# Laser reflow of a SnPb bump on ceramic: what are the two thermal resistances, and is there a usable power?

## Question

I am modelling steady laser heating of one SnPb bump on a ceramic substrate clamped to a strong heat sink. The solder has to melt down to the pad while the top of the bump stays below a limit $T_{\max}$ = 550 K. For my model solder I assume a single melting temperature $T_m$ = 455 K.

The following readings are made up for the exercise and rounded as data would be. With the sink at $T_0$ = 300 K, the melt reaches the pad at an absorbed power $P_m$ = (2.60 ± 0.08) W. At higher powers the top temperatures are:

| Absorbed power $P_i$ (W) | Top temperature $T_i$ (K) |
|---|---|
| 2.80 | 611 |
| 3.00 | 627 |
| 3.20 | 655 |
| 3.40 | 672 |

Each temperature has a standard uncertainty $\sigma_T$ = 3 K, and all four exceed my limit.

Can I extract the resistance of the solder and that of the path from pad to sink, with error bars? Have I missed a power that melts the joint without overheating it, and would warming the sink to 400 K help? What if all my absorbed powers are off by a common factor?

## Answer

The data determine both resistances. In the model below they leave no usable power with the sink at 300 K, but they do leave a range of powers at 400 K.

### The model and its power window

Take these premises:

- The state is steady, and $T_0<T_m<T_{\max}$.
- The absorbed power $P$ enters at the top and flows along a single path through the bump and the pad to the sink, with no side losses.
- The resistance $R_p$ from pad to sink is constant.
- The wholly molten bump has a constant resistance $R_s$.

The same heat flow crosses both resistances. With $R_\Sigma=R_p+R_s$,

$$T_{\rm pad}=T_0+PR_p,\qquad T_{\rm top}=T_0+PR_\Sigma. \tag{1}$$

The first relation holds whatever the state of the solder. The second requires a wholly molten bump. Since the temperature falls from top to pad, this is the case once $T_{\rm pad}>T_m$. Lower powers fail to melt the joint, so the resistance of the solid solder does not enter the window.

Requiring $T_{\rm pad}>T_m$ and $T_{\rm top}<T_{\max}$ gives

$$P_{\rm lo}=\frac{T_m-T_0}{R_p}<P<\frac{T_{\max}-T_0}{R_p+R_s}=P_{\rm hi}. \tag{2}$$

Over a common denominator the width is

$$P_{\rm hi}-P_{\rm lo}=\frac{R_p(T_{\max}-T_m)-R_s(T_m-T_0)}{R_pR_\Sigma}, \tag{3}$$

so a window exists if and only if

$$\rho\equiv\frac{R_s}{R_p}<\frac{T_{\max}-T_m}{T_m-T_0}\equiv\rho_c. \tag{4}$$

For a given bump, stronger heat sinking lowers $R_p$ and raises $\rho$, which works against this condition.

### From the readings to the resistances

Treat the errors of $P_m$ and of the four $T_i$ as independent and Gaussian with zero mean. Take $T_0$, $T_m$, $T_{\max}$ and, for now, the settings $P_i$ as error-free. Every ± denotes one standard uncertainty, propagated to first order. The inferred values belong to the model with its assumed $T_m$.

By (1), all pairs of resistances with the same sum give the same top temperatures, so the table cannot separate them. The threshold does, because there $T_{\rm pad}=T_m$:

$$R_p=\frac{T_m-T_0}{P_m}. \tag{5}$$

The lowest tabulated power lies 2.5 standard uncertainties above the threshold, so I take the bump as molten in all four runs. Minimising

$$\chi^2=\sum_i\frac{(T_i-T_0-P_iR_\Sigma)^2}{\sigma_T^2}$$

with respect to $R_\Sigma$ gives

$$R_\Sigma=\frac{\sum_iP_i(T_i-T_0)}{S},\qquad S=\sum_iP_i^2. \tag{6}$$

Here $S$ = 38.64 W². The minimum is $\chi^2$ = 3.4. For three degrees of freedom the mean is 3 and the standard deviation is $\sqrt6$, so the scatter is consistent with the model. The solder resistance follows as $R_s=R_\Sigma-R_p$.

### How the errors carry through

Small changes in the data shift (5) and (6) by

$$\delta R_p=-R_p\frac{\delta P_m}{P_m},\qquad \delta R_\Sigma=\frac1S\sum_iP_i\,\delta T_i .$$

Square and average, writing $\sigma_P$ for the uncertainty of $P_m$. The cross terms vanish by independence, leaving

$$\sigma_p=R_p\frac{\sigma_P}{P_m},\qquad \sigma_\Sigma=\frac{\sigma_T}{\sqrt S}.$$

These two estimates use different readings and are independent. Their difference $R_s$ inherits the error of $R_p$ with the opposite sign:

$$\sigma_s^2=\sigma_\Sigma^2+\sigma_p^2,\qquad \operatorname{cov}(R_s,R_p)=-\sigma_p^2. \tag{7}$$

| Quantity | Estimate (K/W) | Standard uncertainty (K/W) |
|---|---|---|
| $R_\Sigma$ | 110.1 | 0.5 |
| $R_p$ | 59.6 | 1.8 |
| $R_s$ | 50.4 | 1.9 |

The correlation coefficient of $R_s$ and $R_p$ is $-\sigma_p/\sigma_s$ = -0.97. To find the error of their ratio, express it through the independent quantities:

$$1+\rho=\frac{R_\Sigma P_m}{T_m-T_0}.$$

The relative variances of the two factors add, so

$$\sigma_\rho=(1+\rho)\sqrt{\left(\frac{\sigma_\Sigma}{R_\Sigma}\right)^2+\left(\frac{\sigma_P}{P_m}\right)^2}. \tag{8}$$

The result is $\rho$ = 0.846 ± 0.057. Treating $R_s$ and $R_p$ as independent would drop a term $2\rho\,(\sigma_P/P_m)^2$ from $\sigma_\rho^2$ and give 0.041, which is too small.

The threshold reading supplies 98 % of the variance in (8). Locating the threshold more closely therefore does more for $\rho$ than refining the top temperatures.

### Is there a window with the cold sink?

At 300 K the bound in (4) is $\rho_c$ = 0.613. The inferred ratio exceeds it by 4.1 standard uncertainties, so the window is closed. In terms of (2), melting requires more than 2.60 W, while the upper edge is $P_{\rm hi}$ = (2.27 ± 0.01) W.

This verdict does not depend on the assumed melting temperature. Substituting (5) into (4) turns the condition into

$$T_0+R_\Sigma P_m<T_{\max},$$

in which $T_m$ no longer appears. The left side is the top temperature at the power where the melt reaches the pad. It equals (586 ± 9) K, above your limit.

### Opening the window

Solving (4) for the sink temperature gives

$$T_0>T^*=T_m-\frac{T_{\max}-T_m}{\rho}.$$

Differentiating with respect to $\rho$ gives the uncertainty

$$\sigma^*=\frac{T_{\max}-T_m}{\rho^2}\,\sigma_\rho ,$$

so that $T^*$ = (343 ± 8) K. By (3), the width above this temperature is $R_s(T_0-T^*)/(R_pR_\Sigma)$. A warmer sink lowers both edges, and the lower edge falls faster because $1/R_p>1/R_\Sigma$.

The absorbed power at each edge of the window (2) is plotted for sink temperatures from 300 K to 400 K, with $R_p$ = 59.6 K/W and $R_\Sigma$ = 110.1 K/W held fixed. The edges cross at $T^*$ = 343 K, and to the right of this point the powers above $P_{\rm lo}$ and below $P_{\rm hi}$ melt the joint without overheating it. The two lines flanking $P_{\rm lo}$ show its standard uncertainty $\sigma_{\rm lo}=P_{\rm lo}\,\sigma_P/P_m$; the much smaller uncertainty of $P_{\rm hi}$ is not drawn.

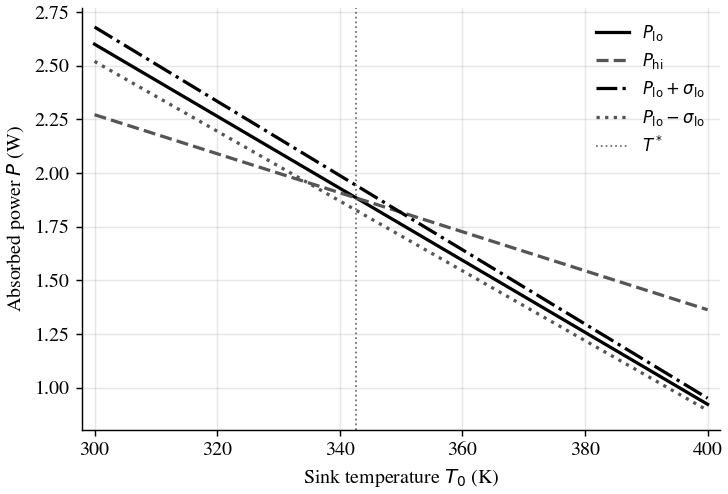

For the sink at 400 K, insert the inferred resistances into (2). The lower edge carries the relative error of $R_p$ and the upper edge that of $R_\Sigma$, so their errors are independent:

- $P_{\rm lo}$ = (0.923 ± 0.028) W
- $P_{\rm hi}$ = (1.363 ± 0.006) W

A setting of 1.15 W lies between them. By (1) it puts the pad at (468.6 ± 2.1) K and the top at (526.6 ± 0.6) K.

Alternatively, keep the cold sink and the same bump and weaken the heat sinking. Condition (4) then requires $R_p>R_s/\rho_c$, which is (82 ± 3) K/W.

### A common error in the power scale

Suppose the true absorbed power is $k$ times the stated one, with the same $k$ in every run. Equations (5) and (6) then give true resistances equal to the tabulated ones divided by $k$. The products $PR_p$ and $PR_\Sigma$ stay the same, so these readings cannot reveal $k$.

The factor cancels from $\rho$, and hence from condition (4) and from $T^*$. The true window edges are $k$ times those of (2), so on your own power scale they keep the values given above.